# Sharp depletion edge in the pinned barrier with an interfacial layer

## Statement

A metal, an oxide layer of thickness $d$ and permittivity $\varepsilon_i$, and n-type silicon of permittivity $\varepsilon_s$ and donor density $N$ are in equilibrium at zero bias. Let $V>0$ be the band bending in the silicon, and $V_0>0$ its value when the depletion charge is omitted from the voltage drop across the layer. If the silicon is fully depleted up to a sharp edge, the band bending $V_d$ obeys

$$V_d+g\sqrt{V_d}=V_0,\qquad \sqrt{V_d}=-\frac g2+\sqrt{\frac{g^2}{4}+V_0},\qquad g=\frac{S\,d\,\sqrt{2q\varepsilon_sN}}{\varepsilon_i}.$$

The depletion charge lowers the barrier by $q(V_0-V_d)$. Here $q>0$ is the elementary charge and $S$ is the pinning factor defined below.

The assumption examined is the sharp edge. When it is replaced by a Boltzmann distribution of electrons, the band bending becomes $V_d+\delta$ to first order in $V_T=k_BT/q$, with

$$\boxed{\;\delta=V_T\,\frac{V_0-V_d}{V_0+V_d}\;}$$

The barrier is higher by $q\delta$, and its lowering shrinks by the fraction $V_T/(V_0+V_d)$.

## Premises

- The donors are uniform and fully ionised, and holes are omitted.
- The oxide contains no charge, and image-force lowering is omitted.
- The interface states have a constant density $D$ per area and energy. Their net charge per area is $Q_{it}=qD(\Phi_B-\Phi_0)$, where $\Phi_B$ is the distance from the Fermi level up to the conduction band edge at the interface, and $\Phi_0$ is the distance from the neutrality level up to the same edge.

## Proof of the sharp-edge result

Let $\Phi_M$ be the metal work function and $\chi$ the electron affinity of silicon. The electrostatic potential on the silicon side of the layer exceeds that on the metal side by $(\Phi_M-\chi-\Phi_B)/q$. By Gauss's law this drop equals $d/\varepsilon_i$ times the charge per area on the silicon side:

$$\frac{\Phi_M-\chi-\Phi_B}{q}=\frac{d}{\varepsilon_i}\left[qD(\Phi_B-\Phi_0)+Q_s\right],$$

where $Q_s$ is the space charge per area in the silicon. Write $\Phi_B=q(V+V_n)$, with $qV_n$ the distance from the Fermi level to the conduction band edge in the neutral bulk. Collecting the terms in $\Phi_B$ gives

$$V+\frac{S\,d}{\varepsilon_i}\,Q_s(V)=V_0,\qquad S=\frac{1}{1+q^2Dd/\varepsilon_i},$$

$$qV_0=S(\Phi_M-\chi)+(1-S)\Phi_0-qV_n.$$

This balance holds for any space charge $Q_s(V)$. The sharp edge enters at the next step and nowhere else.

With no electrons between the interface and a depth $W$, and neutral silicon beyond, the field at depth $x<W$ has magnitude $qN(W-x)/\varepsilon_s$. Its integral is $V=qNW^2/(2\varepsilon_s)$, so

$$Q_s=qNW=\sqrt{2q\varepsilon_sNV}.$$

Inserting this charge gives $V_d+g\sqrt{V_d}=V_0$, a quadratic equation in $\sqrt{V_d}$ whose positive root is the one stated.

## The charge without a sharp edge

Let $v(x)$ be the local band bending, with $v(0)=V$ and $v\to0$ in the bulk. Boltzmann statistics give the electron density $Ne^{-v/V_T}$, and Poisson's equation reads

$$v''=\frac{qN}{\varepsilon_s}\left(1-e^{-v/V_T}\right).$$

Multiplying by $v'$ and integrating from the bulk, where $v$ and $v'$ vanish, gives

$$\frac{v'^2}{2}=\frac{qN}{\varepsilon_s}\left[v-V_T\left(1-e^{-v/V_T}\right)\right].$$

Since $Q_s=\varepsilon_s|v'(0)|$, the balance becomes

$$V+g\sqrt{V-V_T\left(1-e^{-V/V_T}\right)}=V_0.$$

The left side vanishes at $V=0$ and increases with $V$, so there is one positive root. At $V=V_d$ the radicand is smaller than $V_d$, and the left side is therefore smaller than $V_0$. The root lies above $V_d$: electrons in the tail compensate part of the donor charge, and the barrier is lowered less.

## Proof of the first correction

Let $V_T\to0$ at fixed $g$ and $V_0$. Then $V\to V_d>0$, and $e^{-V/V_T}$ vanishes faster than any power of $V_T$. For the power series in $V_T$ the balance reduces to

$$V+g\sqrt{V-V_T}=V_0.$$

This is a quadratic equation in $\sqrt{V-V_T}$. With $R^2=V_0+g^2/4$, its solution for $V_0>V_T$ is

$$V=V_0+\frac{g^2}{2}-g\sqrt{R^2-V_T}.$$

Setting $V_T=0$ returns $V_d$. Expanding the root gives

$$V-V_d=\frac{gV_T}{2R}\left[1+\frac{V_T}{4R^2}+\dots\right].$$

The sharp-edge result supplies $2R=2\sqrt{V_d}+g$ and $g=(V_0-V_d)/\sqrt{V_d}$. Hence

$$\delta=\frac{gV_T}{2R}=\frac{gV_T}{2\sqrt{V_d}+g}=V_T\,\frac{V_0-V_d}{V_0+V_d}.$$

Because $0<V_d<V_0$, the relative correction to the lowering is bounded by

$$\frac{V_T}{2V_0}<\frac{\delta}{V_0-V_d}<\frac{V_T}{V_0}.$$

At fixed $V_0$ these bounds contain neither the doping nor the layer thickness nor the density of interface states.

## Size for doped silicon under a thin oxide

Take n-type silicon with $N=$ 10¹⁸ cm$^{-3}$ under an oxide of $d=$ 1 nm at 300 K. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). Three parameters are assumed: a relative oxide permittivity of 3.9, an interface-state density $D=$ 10¹³ eV$^{-1}$ cm$^{-2}$, and $V_0=$ 0.6 V. The numbers below are therefore those of the model.

The pinning factor is $S=$ 0.683, the depletion parameter is $g^2=$ 13.0 mV, and the thermal voltage is $V_T=$ 25.9 mV. The first correction is

$\delta=$ 1.90 mV,

which is 2.31 % of the sharp-edge lowering. The bounds for this fraction are 2.15 % and 4.31 %.

| Space charge in the layer drop | $V$ (V) | Barrier lowering $q(V_0-V)$ (meV) |
|---|---|---|
| omitted | 0.6000 | 0 |
| sharp edge | 0.5180 | 82.02 |
| sharp edge with first correction | 0.5199 | 80.13 |
| Boltzmann tail, numerical root | 0.5199 | 80.11 |

The numerical root keeps the exponential term. Its shift from $V_d$ exceeds $\delta$ by 1.1 %, and the next term of the series, $V_T/(4R^2)$, predicts 1.1 %. In this model the sharp edge thus overstates the barrier lowering by 1.92 meV.

$V_0$ is varied in the plot of the shift $V-V_d$ from the numerical root and of its first correction $\delta$, with $N=$ 10¹⁸ cm$^{-3}$, $d=$ 1 nm, 300 K and the other parameters held at the values above. The two curves nearly coincide when $V_0$ is many times $V_T$. Towards small $V_0$ they separate: $\delta$ keeps rising, while the numerical shift passes through a maximum and falls.

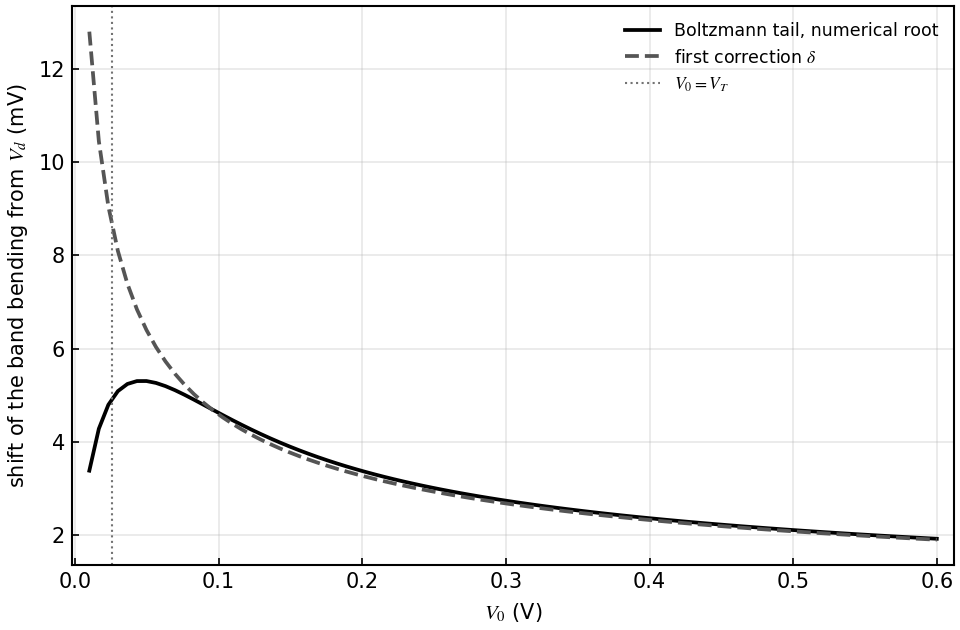

